Dear colleague,

A particle launched at speed $v_0$ through a rarefied gas at rest covers, in the mean and without other forces, the distance

$$s=\frac{v_0\,\rho_p R}{\rho_g\,\bar c\,\left(1+\pi\alpha/8\right)} .$$

Here $R$ and $\rho_p$ are the radius and mass density of the particle, $\rho_g$ is the gas density, $\bar c$ the mean molecular speed and $\alpha$ the fraction of molecules that leave the surface diffusely. The derivation has three parts: the momentum given to one surface element, the sum over the sphere, and the motion under the resulting drag. I then add the weight of the particle, so that you can apply the result to a mask that faces down.

## Premises and conventions

1. The particle is a homogeneous, non-rotating sphere. Its mass is so much larger than that of a molecule that its surface counts as unmoved during one impact.
2. The gas is at rest in the chamber, in equilibrium at temperature $T$ and pressure $p$. It is ideal, with molecular mass $m$, so $\rho_g=mp/(k_BT)$.
3. The flow is free-molecular: $R\ll\lambda$, with $\lambda$ the mean free path. The molecules that arrive at the sphere therefore have the velocity distribution of the undisturbed gas. Since a sphere is convex, a molecule that leaves it along a straight line does not strike it again.
4. At each surface element a fraction $\alpha$ of the arriving molecules, whatever their velocity, leaves diffusely: with the flux distribution of a Maxwellian gas at rest relative to the surface and at the surface temperature. The fraction $1-\alpha$ is reflected specularly. The surface temperature equals $T$.
5. Molecules leave without delay, and none accumulate. The force then depends on the present velocity of the sphere and not on its history.
6. The speed satisfies $v_0\ll\bar c$, and the force is kept to first order in the speed.
7. $v$ and $x$ denote the mean velocity and the mean displacement along the launch direction. Random impacts add a force of zero mean, which drops out of the equation for $v$.

I use the thermal speed $\sigma$ of one velocity component and the mean speed $\bar c$:

$$\sigma=\sqrt{\frac{k_BT}{m}},\qquad \bar c=\sqrt{\frac{8k_BT}{\pi m}}=\sqrt{\frac{8}{\pi}}\,\sigma .$$

Two consequences are needed below: $\sigma/\sqrt{2\pi}=\bar c/4$ and $\sigma^2=\pi\bar c^2/8$.

## Momentum given to one surface element

Work in the frame of the sphere. If the sphere moves at velocity $\mathbf v$ in the chamber, the gas drifts past it at $\mathbf w=-\mathbf v$. Let $\mathbf n$ be the outward unit normal of a surface element, and split the drift into

$$\mathbf w=w_n\mathbf n+\mathbf w_t,\qquad w_n=\mathbf w\cdot\mathbf n .$$

The normal velocity component $u_n$ of the gas molecules has a Gaussian distribution with mean $w_n$ and variance $\sigma^2$. A molecule reaches the element if $u_n<0$. Write $a=-u_n>0$ for its inward speed. With

$$\phi(a)=\frac{1}{\sqrt{2\pi}\,\sigma}\,e^{-a^2/2\sigma^2},$$

the density of inward speeds is $\phi(-a-w_n)=\phi(a+w_n)$, because $\phi$ is even. Molecules with inward speed $a$ arrive at a rate proportional to $a$, so two moments suffice:

$$A_1=\int_0^\infty a\,\phi(a+w_n)\,da,\qquad A_2=\int_0^\infty a^2\phi(a+w_n)\,da .$$

The mass arriving per unit area and time is $\rho_gA_1$.

**Arrival.** An arriving molecule has velocity $-a\mathbf n+\mathbf u_t$. The Maxwellian distribution factorises into normal and tangential parts, so the mean of $\mathbf u_t$ is $\mathbf w_t$ for every $a$. The arriving momentum per unit area and time is

$$\mathbf f_{\rm in}=\rho_g\left(-A_2\,\mathbf n+A_1\mathbf w_t\right).$$

**Specular departure.** Reflection reverses the normal component and keeps the tangential one, so the molecule leaves with $+a\mathbf n+\mathbf u_t$. The surface receives the opposite of the departing momentum:

$$\mathbf f_{\rm sp}=(1-\alpha)\,\rho_g\left(-A_2\,\mathbf n-A_1\mathbf w_t\right).$$

**Diffuse departure.** The tangential momentum averages to zero. The mean normal speed, weighted by flux, is

$$\frac{\int_0^\infty a^2\phi(a)\,da}{\int_0^\infty a\,\phi(a)\,da}
=\frac{\sigma^2/2}{\sigma/\sqrt{2\pi}}=\sqrt{\frac{\pi}{2}}\,\sigma=\frac{\pi\bar c}{4}.$$

As no molecules accumulate, the diffuse departing mass flux is $\alpha\rho_gA_1$. Its recoil is

$$\mathbf f_{\rm diff}=-\alpha\,\rho_g\,\frac{\pi\bar c}{4}\,A_1\,\mathbf n .$$

The sum of the three contributions is the force per unit area,

$$\mathbf f=-\rho_g\left[(2-\alpha)A_2+\alpha\frac{\pi\bar c}{4}A_1\right]\mathbf n+\alpha\rho_gA_1\mathbf w_t .$$

No expansion in the drift speed has been made so far.

## Expansion for slow motion

The derivative of the Gaussian at zero drift is

$$\left.\frac{\partial\phi(a+w_n)}{\partial w_n}\right|_{w_n=0}=-\frac{a}{\sigma^2}\,\phi(a).$$

The half-range moments are

$$\int_0^\infty a\phi\,da=\frac{\sigma}{\sqrt{2\pi}},\qquad
\int_0^\infty a^2\phi\,da=\frac{\sigma^2}{2},\qquad
\int_0^\infty a^3\phi\,da=\frac{2\sigma^3}{\sqrt{2\pi}} .$$

To first order in $w_n$ they give

$$A_1=\frac{\bar c}{4}-\frac{w_n}{2},\qquad A_2=\frac{\sigma^2}{2}-\frac{\bar c\,w_n}{2}.$$

First take the terms without drift. The square bracket in $\mathbf f$ becomes

$$(2-\alpha)\frac{\sigma^2}{2}+\alpha\frac{\pi\bar c^2}{16}
=(2-\alpha)\frac{\sigma^2}{2}+\alpha\frac{\sigma^2}{2}=\sigma^2 .$$

The force per area is then $-\rho_g\sigma^2\mathbf n=-p\,\mathbf n$, the ordinary gas pressure, for every $\alpha$. It sums to zero over the closed surface.

Next take the terms linear in the drift. In the last term of $\mathbf f$, $\mathbf w_t$ is already of first order, so $A_1$ is replaced by $\bar c/4$. The result is

$$\mathbf f_1=\rho_g\bar c\left[\left(\frac{2-\alpha}{2}+\frac{\pi\alpha}{8}\right)w_n\mathbf n+\frac{\alpha}{4}\,\mathbf w_t\right].$$

## Sum over the sphere

Let $\mu$ be the cosine of the angle between $\mathbf n$ and $\mathbf w$. The area between $\mu$ and $\mu+d\mu$ is $2\pi R^2d\mu$. Components perpendicular to $\mathbf w$ cancel by rotation symmetry. Along $\mathbf w$, the vector $w_n\mathbf n$ has component $w\mu^2$ and $\mathbf w_t$ has component $w(1-\mu^2)$. Hence

$$\oint w_n\mathbf n\,dA=2\pi R^2\,\mathbf w\int_{-1}^{1}\mu^2d\mu=\frac{4\pi R^2}{3}\,\mathbf w,$$

$$\oint\mathbf w_t\,dA=2\pi R^2\,\mathbf w\int_{-1}^{1}(1-\mu^2)\,d\mu=\frac{8\pi R^2}{3}\,\mathbf w .$$

The second integral is twice the first, so the tangential coefficient $\alpha/4$ enters as $\alpha/2$:

$$\mathbf F=\frac{4\pi}{3}R^2\rho_g\bar c\left[\frac{2-\alpha}{2}+\frac{\pi\alpha}{8}+\frac{\alpha}{2}\right]\mathbf w .$$

The terms $-\alpha/2$ and $+\alpha/2$ cancel. With $\mathbf w=-\mathbf v$, the drag is

$$\mathbf F=-\gamma\mathbf v,\qquad
\gamma=\frac{4\pi}{3}R^2\rho_g\bar c\left(1+\frac{\pi\alpha}{8}\right).$$

The factor $\pi\alpha/8$ has a direct meaning. The leading side of the moving sphere receives more molecules than the trailing side. The diffusely departing ones push back along the normal in proportion to their number, and this recoil is the added drag.

You can check the linear step against the unexpanded force. Its component along $\mathbf w$ is

$$F(w)=2\pi R^2\rho_g\int_{-1}^{1}\left\{-\mu\left[(2-\alpha)A_2+\alpha\frac{\pi\bar c}{4}A_1\right]+\alpha w(1-\mu^2)A_1\right\}d\mu,$$

with $A_1$ and $A_2$ taken at $w_n=w\mu$. If $w$ and $\mu$ both change sign, the moments stay the same and the braces change sign. So $F$ is odd in $w$, and its expansion has no quadratic term. The numerical illustration below evaluates this integral at the launch speed.

## From drag to stopping distance

The mass of the sphere is $M=\frac{4\pi}{3}R^3\rho_p$. Newton's law without other forces reads

$$M\frac{dv}{dt}=-\gamma v,\qquad v(0)=v_0 .$$

Its solution is $v=v_0e^{-t/\tau}$ with the relaxation time

$$\tau=\frac{M}{\gamma}=\frac{\rho_pR}{\rho_g\bar c\,(1+\pi\alpha/8)} .$$

The factor $4\pi/3$ and two powers of $R$ have cancelled. Integration from $x(0)=0$ gives

$$x(t)=v_0\tau\left(1-e^{-t/\tau}\right),\qquad s=\lim_{t\to\infty}x(t)=v_0\tau ,$$

which is the stated result. "Stopping" thus means an approach to $s$: the fraction $e^{-t/\tau}$ of the path remains at time $t$.

Elimination of the time gives a relation that is handy for a mask:

$$v(x)=v_0-\frac{x}{\tau}=v_0\left(1-\frac{x}{s}\right).$$

The speed falls linearly with distance. Let $H$ be the path open to the particle's centre before the particle touches the mask. If $H<s$, the particle arrives with speed $v_0(1-H/s)$. If $H\ge s$, the launch alone does not carry it there.

## How the distance scales

Insert $\rho_g=mp/(k_BT)$ and the expression for $\bar c$:

$$\rho_g\bar c=\frac{mp}{k_BT}\sqrt{\frac{8k_BT}{\pi m}}=p\,\sqrt{\frac{8m}{\pi k_BT}} .$$

The stopping distance becomes

$$s=\frac{v_0\,\rho_pR}{p\,(1+\pi\alpha/8)}\sqrt{\frac{\pi k_BT}{8m}} .$$

Therefore $s\propto R/p$ at fixed temperature, provided that the gas, $v_0$, $\rho_p$ and $\alpha$ are also fixed. Setting $s=H$ gives the pressure below which the launched particle reaches the mask:

$$p_H=p\,\frac{s(p)}{H}.$$

The product $p\,s(p)$ does not depend on pressure, so you may evaluate the right-hand side at any pressure that meets the premises.

## Launch upwards against the weight

Suppose that the mask faces down and the particle is launched vertically upwards. With the weight as the one added force, and $g$ the gravitational acceleration,

$$\frac{dv}{dt}=-\frac{v}{\tau}-g,\qquad v(t)=(v_0+g\tau)e^{-t/\tau}-g\tau .$$

The velocity vanishes at $t_1=\tau\ln\left[1+v_0/(g\tau)\right]$. Integrating the equation of motion from $0$ to $t_1$ gives $-v_0=-h/\tau-gt_1$, where $h$ is the greatest height. Thus

$$h=v_0\tau-g\tau^2\ln\left(1+\frac{v_0}{g\tau}\right).$$

The logarithm is positive, so $h<s$. For an upward launch, the condition $H\ge s$ remains sufficient to keep the mean path away from the mask.

## Numerical illustration

Take a model alumina sphere of diameter 200 nm, so that $R$ is 100 nm, launched upwards at 5 m/s in nitrogen at 50 Pa and 300 K. The molecular mass is 28 amu, $g$ is 9.81 m/s², and the path $H$ to the mask is 10 mm. The density $\rho_p$ of 4000 kg/m³ and the diffuse fraction $\alpha$ of 0.9 are assumed parameters, so the distances below belong to this model.

To test premise 3, I treat the molecules as hard spheres with an assumed diameter $d$ of 0.4 nm. The mean free path is then

$$\lambda=\frac{k_BT}{\sqrt2\,\pi d^2p},$$

which gives 117 µm, more than a thousand times $R$. To test premise 6, the ratio $v_0/\bar c$ is 0.0105. At the launch speed the unexpanded integral $F(w)$ exceeds the linear drag by a relative amount of 2.1 × 10⁻⁵.

| Quantity | Value |
|---|---|
| Gas density $\rho_g$ | 5.61 × 10⁻⁴ kg/m³ |
| Mean molecular speed $\bar c$ | 476 m/s |
| Factor $1+\pi\alpha/8$ | 1.35 |
| Relaxation time $\tau$ | 1.11 ms |
| Stopping distance $s$ without weight | 5.53 mm |
| Greatest height $h$ with weight | 5.45 mm |
| Pressure $p_H$ without weight | 27.6 Pa |

Since $h<s<H$, the mean path of the model particle turns back before it reaches the mask. Without weight, the same launch would reach the mask at pressures below 27.6 Pa.

Near $p_H$ the stopping distance $s$ and the greatest height $h$ almost coincide, whereas towards low pressure $h$ falls further and further below $s$. Both are plotted against the gas pressure, as if no mask were in the way, for the model sphere of 200 nm diameter launched upwards at 5 m/s in nitrogen at 300 K, with $\rho_p$ and $\alpha$ held at their assumed values.

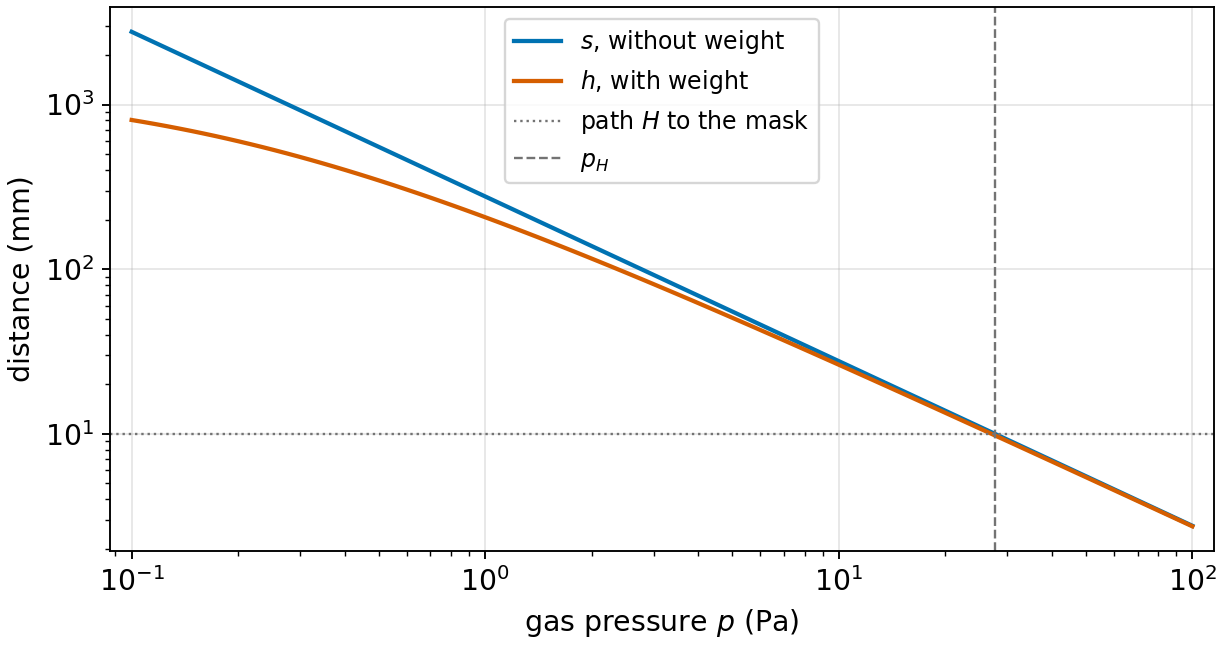

